Onset of a frequency comb in a beam with 1:2 coupled modes

A drive at angular frequency ω_d acts on mode 2 of a beam, and mode 1 responds near ω_d/2. The modal displacements are w₁ = Re[b₁ exp(−iω_d t/2)] and w₂ = Re[b₂ exp(−iω_d t)], with slowly varying envelopes b₁ and b₂. The model keeps linear damping and quadratic coupling:

b₁′ = −(G₁ + i d₁) b₁ + κ₁ b₁* b₂
b₂′ = −(G₂ + i d₂) b₂ − κ₂ b₁² + f

A prime is a time derivative and a star a complex conjugate. G₁, G₂ > 0 are amplitude decay rates, κ₁, κ₂ > 0 are coupling coefficients, and the detunings are d₁ = ω₁ − ω_d/2 and d₂ = ω₂ − ω_d. With A₁ = √(κ₁κ₂) b₁, A₂ = κ₁b₂ and F = κ₁f the equations become

A₁′ = −(G₁ + i d₁) A₁ + A₁* A₂
A₂′ = −(G₂ + i d₂) A₂ − A₁² + F.

A₁ and A₂ are rates, and F is a rate squared. Abbreviations: P = G₂² + d₂², S = G₁ + G₂, s = 2|A₁|².

Problem 1. Find the locked state, that is, the steady state with A₁ ≠ 0, and the drive that sustains it.

Solution. Write A₁ = r exp(iφ) with r > 0. The first equation gives A₂ = (G₁ + i d₁) exp(2iφ). The second then gives

F = exp(2iφ) [(G₁ + i d₁)(G₂ + i d₂) + r²].

Since r² = s/2, the squared modulus is

|F|² = (s/2 + G₁G₂ − d₁d₂)² + (G₁d₂ + G₂d₁)².

If d₁d₂ < 0, the first bracket is positive and |F| rises strictly with s. Each |F| above the value at s = 0 then fixes one s. That starting value is

F₀ = √[P(G₁² + d₁²)].

It is also the drive at which the state A₁ = 0 loses stability. There |A₂| = |F|/√P, and a small A₁ has the growth exponents −G₁ ± √(|A₂|² − d₁²). One of them has a positive real part when |A₂|² > G₁² + d₁², which is |F| > F₀.

Problem 2. Derive the characteristic polynomial for small deviations from the locked state.

Solution. Set A₁ = exp(iφ)(r + x + iy) and A₂ = exp(2iφ)(G₁ + i d₁ + p + iq), with x, y, p, q real. Inserting these gives, with all terms kept,

x′ = 2d₁y + rp + (xp + yq)
y′ = −2G₁y + rq + (xq − yp)
p′ = −2rx − G₂p + d₂q − (x² − y²)
q′ = −2ry − d₂p − G₂q − 2xy.

Drop the quadratic terms and let the deviations vary as exp(λt). The first two equations give rp = λx − 2d₁y and rq = (λ + 2G₁)y. Multiply the last two by r and insert:

[λ(λ + G₂) + s] x − [2d₁(λ + G₂) + d₂(λ + 2G₁)] y = 0
d₂λ x + [(λ + G₂)(λ + 2G₁) − 2d₁d₂ + s] y = 0.

The determinant of this pair must vanish. Expanded, it reads λ⁴ + c₃λ³ + c₂λ² + c₁λ + c₀ = 0 with

c₃ = 2S
c₂ = P + 4G₁G₂ + 2s
c₁ = 2G₁P + 2sS
c₀ = s(s + 2G₁G₂ − 2d₁d₂).

Problem 3. Find the amplitude above which the locked state is unstable to an oscillation.

Solution. By the Routh–Hurwitz theorem, all four roots have negative real parts if and only if every coefficient is positive and

H = c₁(c₂c₃ − c₁) − c₃²c₀ > 0.

The two factors of the first product are

c₁ = 2(G₁P + sS)
c₂c₃ − c₁ = 2(G₂P + 4G₁G₂S + sS).

Hence

H/4 = (G₁P + sS)(G₂P + 4G₁G₂S + sS) − S²s(s + 2G₁G₂ − 2d₁d₂).

The terms in s² cancel. The terms linear in s add up to sS²(P + 4G₁G₂ − 2G₁G₂ + 2d₁d₂). With

D = −2d₁d₂ − P − 2G₁G₂

this becomes

H/4 = G₁G₂P(P + 4G₁S) − sS²D.

For D ≤ 0, H stays positive at every s. For D > 0, the product d₁d₂ is negative, so all coefficients are positive and H alone decides. The locked state is unstable when

2|A₁|² > s_H = G₁G₂P [P + 4G₁(G₁ + G₂)] / {(G₁ + G₂)² [−2d₁d₂ − P − 2G₁G₂]}, with D > 0.

Positive coefficients exclude real roots λ ≥ 0. The unstable roots are therefore complex, and the deviation oscillates as it grows.

Problem 4. Find the oscillation frequency at threshold, and show that the pair of roots crosses the imaginary axis with nonzero speed.

Solution. Put λ = iΩ with Ω > 0. The imaginary part of the polynomial equation gives Ω² = c₁/c₃, so

Ω² = s_H + G₁P/(G₁ + G₂).

The polynomial then factors into (λ² + Ω²)(λ² + c₃λ + c₀/Ω²). The second factor has two roots with negative real parts.

Orlando's formula states that H is the product of −(λⱼ + λₖ) over the six pairs of roots. Near threshold, the critical pair σ ± iΩ′ contributes −2σ. The other five factors have a positive product: four of them form two squared moduli, and the fifth is minus the sum of the two decaying roots. Since dH/ds = −4S²D < 0, it follows that dσ/ds > 0. The crossing is a Hopf bifurcation if the cubic coefficient of the next problem is nonzero.

Problem 5. Give a criterion for a stable periodic state just above threshold.

Solution. Let J be the matrix of the linear terms in Problem 2 at s = s_H, acting on X = (x, y, p, q). Let e be the column with Je = iΩe and ℓ the row with ℓJ = iΩℓ. Write the quadratic terms as ½B(X, X), where B is symmetric and bilinear. On the centre manifold set

X = ze + z*e* + |z|²h + ½z²k + ½z*²k* + …

Matching the terms in |z|² and z² gives

h = −J⁻¹B(e, e*)
k = (2iΩ − J)⁻¹B(e, e).

The terms in z|z|², projected with ℓ, give |z|′ = σ|z| + L|z|³ to this order, with

L = Re{ℓ·[B(e, h) + ½B(e*, k)] / (ℓ·e)}.

If L < 0, the Hopf theorem gives a stable periodic orbit for small σ > 0, with |z|² = −σ/L to leading order. Its angular frequency tends to Ω at threshold. A periodic A₁ is a Fourier series, so w₁ has lines at ω_d/2 + nΩ′ with integer n, where Ω′ is the orbit's angular frequency. This spectrum is a comb.

Problem 6. A model beam has the assumed rates G₁ = 100 s⁻¹, G₂ = 100 s⁻¹, d₁ = −450 s⁻¹ and d₂ = 100 s⁻¹. The assumed couplings are κ₁ = 20 s⁻¹ nm⁻¹ and κ₂ = 5 s⁻¹ nm⁻¹. A voltage of amplitude V at ω_d gives |f| = ηV with the assumed η = 10000 nm s⁻¹ V⁻¹. Find the displacement, voltage and line spacing at the comb threshold, and decide whether the comb is stable there.

Solution. The signs of the detunings place the drive between 2ω₁ and ω₂, and the mismatch is ω₂ − 2ω₁ = d₂ − 2d₁ = 1000 s⁻¹. The bracket is D = 50000 s⁻², which is positive, so a threshold exists.

The formula of Problem 3 gives s_H = 10000 s⁻², hence |A₁| = √(s_H/2) = 70.7 s⁻¹. The peak displacement of mode 1 is

|b₁| = |A₁|/√(κ₁κ₂) = 7.07 nm.

The voltage follows from V = |F|/(κ₁η) and Problem 1:

Onset of the locked state: 0.3260 V
Onset of the comb: 0.3473 V

Between these two voltages the locked state is stable, and mode 1 has a single line at ω_d/2. At the upper voltage Problem 4 gives Ω = 141 s⁻¹, a line spacing of Ω/2π = 22.5 Hz.

For the criterion of Problem 5, measure time in units of 1/G₁ and amplitudes in units of G₁, and scale e so that its y component is 1. The result is L = −44.1. It is negative, so a stable comb grows continuously from zero sideband amplitude as the voltage is raised just past the upper value. These numbers belong to the model beam with its assumed rates, couplings and η.

The voltage window of the stable locked state, between the two curves, narrows as d₁ becomes more negative and widens steeply towards d₁ = −200 s⁻¹, where D = 0 and the upper threshold diverges. The curves show the onset voltage of the locked state and the voltage at which it becomes unstable to an oscillation, both against d₁, with G₁ = 100 s⁻¹, G₂ = 100 s⁻¹, d₂ = 100 s⁻¹ and the couplings and η of the model beam held fixed. The vertical line marks the beam's own detuning, d₁ = −450 s⁻¹, the only one at which the sign of L was computed.

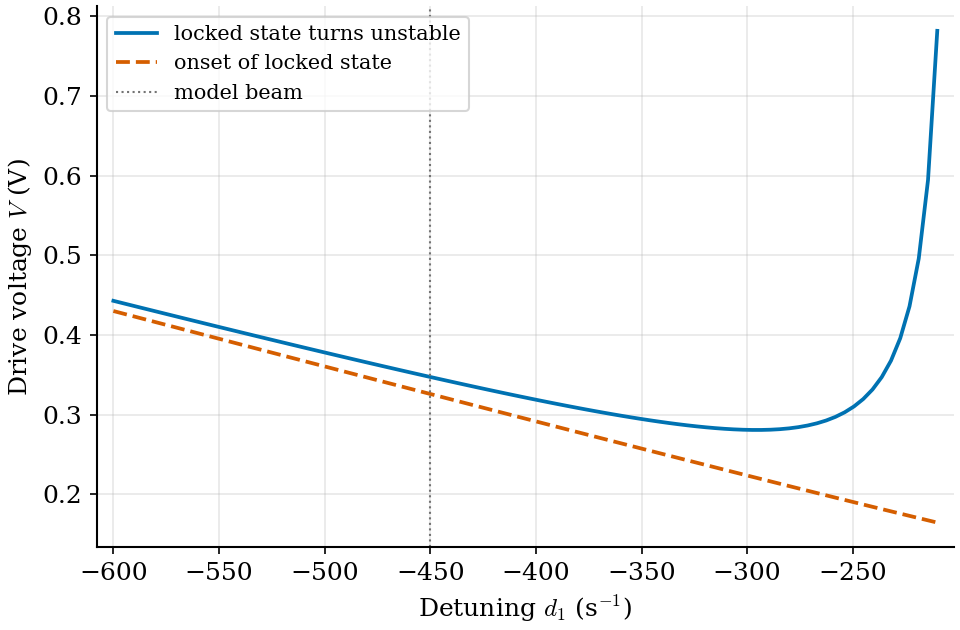

